**Ceiling on the growth enhancement from salt-assisted surface kinetics**

Dear colleague,

If KCl speeds up the surface reaction in your growth of WS$_2$ from WO$_3$ and changes nothing else, the gain in growth rate has a ceiling that is fixed by the salt-free process. With $\mathrm{Da}$ the ratio of reaction velocity to diffusion velocity before salt is added, the ceiling is $1+1/\mathrm{Da}$. Here is the derivation, followed by what it implies for choosing the next thing to change.

## Premises and conventions

Let $z$ be the height above the substrate, and let $c(z)$ be the number of tungsten atoms carried by the vapour per unit volume. Fluxes are counted positive toward the substrate. I assume the following.

1. **Transport.** A stagnant, isothermal gas layer fills $0<z<d$. The tungsten-bearing vapour is dilute and crosses the layer by diffusion along $z$, with a uniform coefficient $D$. It does not react inside the layer. At $z=d$ the gas stream holds the concentration at $c_0$, and the profile is stationary.
2. **Reaction.** The surface consumes tungsten irreversibly at the rate $k\,c(0)$ per unit area. The constant $k$ has the unit of a velocity, contains the effect of a fixed sulfur supply, and does not depend on coverage. Every consumed tungsten atom enters the WS$_2$ film.
3. **Salt.** KCl replaces $k$ by $Sk$, with $S>1$, and leaves $c_0$, $D$ and $d$ unchanged.

## The rate without salt

In a stationary layer without reaction, conservation of tungsten gives

$$\frac{d}{dz}\left(D\frac{dc}{dz}\right)=0 .$$

Since $D$ is uniform, the profile is a straight line, $c(z)=A+Bz$. By Fick's law the flux toward the substrate is

$$J=+D\frac{dc}{dz}=DB ,$$

where the plus sign follows from counting flux against the direction of $z$.

Two conditions fix $A$ and $B$. What arrives at the surface is consumed there, and the top of the layer has the concentration of the stream:

$$DB=kA,\qquad A+Bd=c_0 .$$

The first gives $B=kA/D$. Inserting this in the second gives $A(1+kd/D)=c_0$. With the Damköhler number of the salt-free process,

$$\mathrm{Da}=\frac{kd}{D},$$

the surface concentration and the flux are

$$c(0)=A=\frac{c_0}{1+\mathrm{Da}},\qquad J=kA=\frac{k\,c_0}{1+\mathrm{Da}} .$$

Taking the reciprocal of the flux shows the structure of the problem:

$$\frac{c_0}{J}=\frac1k+\frac dD .$$

The surface and the gas layer act as two resistances in series. Under premise 3 the salt lowers the first and leaves the second as it was.

## The gain and its ceiling

With salt, $k$ becomes $Sk$ and therefore $kd/D$ becomes $S\,\mathrm{Da}$. The flux is then

$$J_S=\frac{S\,k\,c_0}{1+S\,\mathrm{Da}} .$$

Each tungsten atom that arrives adds the same amount of film in both runs, so the ratio of growth rates is the ratio of fluxes:

$$G(S)=\frac{J_S}{J}=\frac{S\,(1+\mathrm{Da})}{1+S\,\mathrm{Da}} .$$

To find the ceiling, subtract $G$ from $1+1/\mathrm{Da}=(1+\mathrm{Da})/\mathrm{Da}$:

$$1+\frac1{\mathrm{Da}}-G(S)=(1+\mathrm{Da})\left[\frac1{\mathrm{Da}}-\frac{S}{1+S\,\mathrm{Da}}\right]=\frac{1+\mathrm{Da}}{\mathrm{Da}\,(1+S\,\mathrm{Da})} .$$

The right-hand side is positive for every finite $S$ and tends to zero as $S\to\infty$. Hence

$$\boxed{\,G(S)<1+\frac1{\mathrm{Da}},\qquad \lim_{S\to\infty}G(S)=1+\frac1{\mathrm{Da}}\,}$$

No smaller number can serve as a bound for all $S$, because $G$ comes arbitrarily close to this one.

There is a second bound. From

$$S-G(S)=\frac{S\,(S-1)\,\mathrm{Da}}{1+S\,\mathrm{Da}}>0\qquad(S>1)$$

the growth rate gains less than the reaction constant does. The gain therefore lies below both $S$ and $1+1/\mathrm{Da}$.

## What this means for your runs

**How much salt activity is useful.** Dividing $G$ by its ceiling gives $S\,\mathrm{Da}/(1+S\,\mathrm{Da})$. Setting this equal to a fraction $f$ and solving for $S$ gives

$$S_f=\frac{f}{(1-f)\,\mathrm{Da}} .$$

At $S=1$ the fraction is already $\mathrm{Da}/(1+\mathrm{Da})$, so $S_f>1$ for any $f$ above that value.

**Diminishing returns.** The derivative is

$$\frac{dG}{dS}=\frac{1+\mathrm{Da}}{(1+S\,\mathrm{Da})^2},\qquad\text{so}\qquad \frac{d\ln G}{d\ln S}=\frac{1}{1+S\,\mathrm{Da}} .$$

A small relative increase in $S$ reaches the growth rate reduced by the factor $1/(1+S\,\mathrm{Da})$.

**Salt or gas flow.** Suppose you already use salt, and write $u=S\,\mathrm{Da}$. Doubling $S$ multiplies the rate by $2(1+u)/(1+2u)$. Halving $d$ at fixed $c_0$, $D$ and $Sk$ multiplies it by $2(1+u)/(2+u)$. The second factor is the larger one when $2+u<1+2u$, that is, when $u>1$. Beyond $S\,\mathrm{Da}=1$, halving the boundary layer gains more than doubling the salt's effect on $k$.

**A gain above the ceiling.** If you know $\mathrm{Da}$ and find a gain of $1+1/\mathrm{Da}$ or more, at least one premise fails. One candidate is premise 3. Let the salt also multiply $c_0$ by $\sigma$ and $D$ by $\delta$, at the same $d$. Repeating the substitution in the flux gives

$$G=\frac{\sigma S\,(1+\mathrm{Da})}{1+S\,\mathrm{Da}/\delta}\;\longrightarrow\;\sigma\delta\left(1+\frac1{\mathrm{Da}}\right)\qquad(S\to\infty).$$

A richer or more mobile vapour thus raises the ceiling by the factor $\sigma\delta$, which faster surface kinetics cannot do.

## One numerical illustration

Take a model reactor for WS$_2$ from WO$_3$ with KCl. Its parameters are assumed:

- salt-free reaction constant $k$ = 0.5 cm/s
- boundary-layer thickness $d$ = 5 mm
- diffusion coefficient $D$ = 1 cm²/s
- tungsten concentration in the stream $c_0$ = 5 × 10¹³ cm$^{-3}$
- salt factor $S$ = 20

These give $\mathrm{Da}$ = 0.250, so the ceiling on the gain is 5. The assumed salt factor yields

$$G=\frac{S(1+\mathrm{Da})}{1+S\,\mathrm{Da}}$$

= 4.17, well short of the factor 20 by which the reaction constant rose. To reach the fraction 0.9 of the ceiling, the salt factor would have to be 36.

$S$ is varied in the plot at fixed $\mathrm{Da}$ = 0.250, and the gain $G$ is shown together with the lower of its two bounds, $S$ and $1+1/\mathrm{Da}$. The gain falls furthest below the bound where the two bounds meet, at $S$ = 5, and then flattens toward the ceiling.

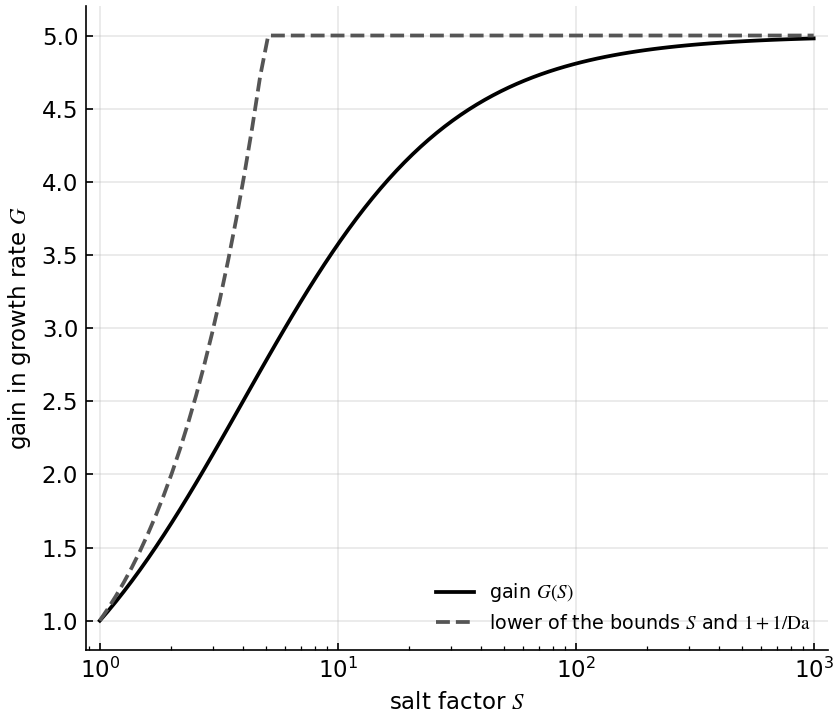

To turn fluxes into times, I count the film in monolayer equivalents. One equivalent is the tungsten content per area of a single layer of 2H-WS$_2$ with the compiled lattice constant $a$ = 3.153 Å at 300 K (arXiv:1605.07067). A layer has one tungsten atom per hexagonal in-plane cell of area $\sqrt3\,a^2/2$, hence

$$n_{\mathrm W}=\frac{2}{\sqrt3\,a^2}$$

= 1.16 × 10¹⁵ cm$^{-2}$. The time per monolayer equivalent is $n_{\mathrm W}/J$:

| Case | Time per monolayer equivalent (s) |
|---|---|
| without salt | 58.1 |
| with the assumed salt factor | 13.9 |
| limit $S\to\infty$, $n_{\mathrm W}d/(Dc_0)$ | 11.6 |

In this model $S\,\mathrm{Da}$ = 5, which is above 1, so the gas layer is the better target for the next change. Doubling $S$ again would multiply the growth rate by 1.09, while halving $d$ would multiply it by 1.71.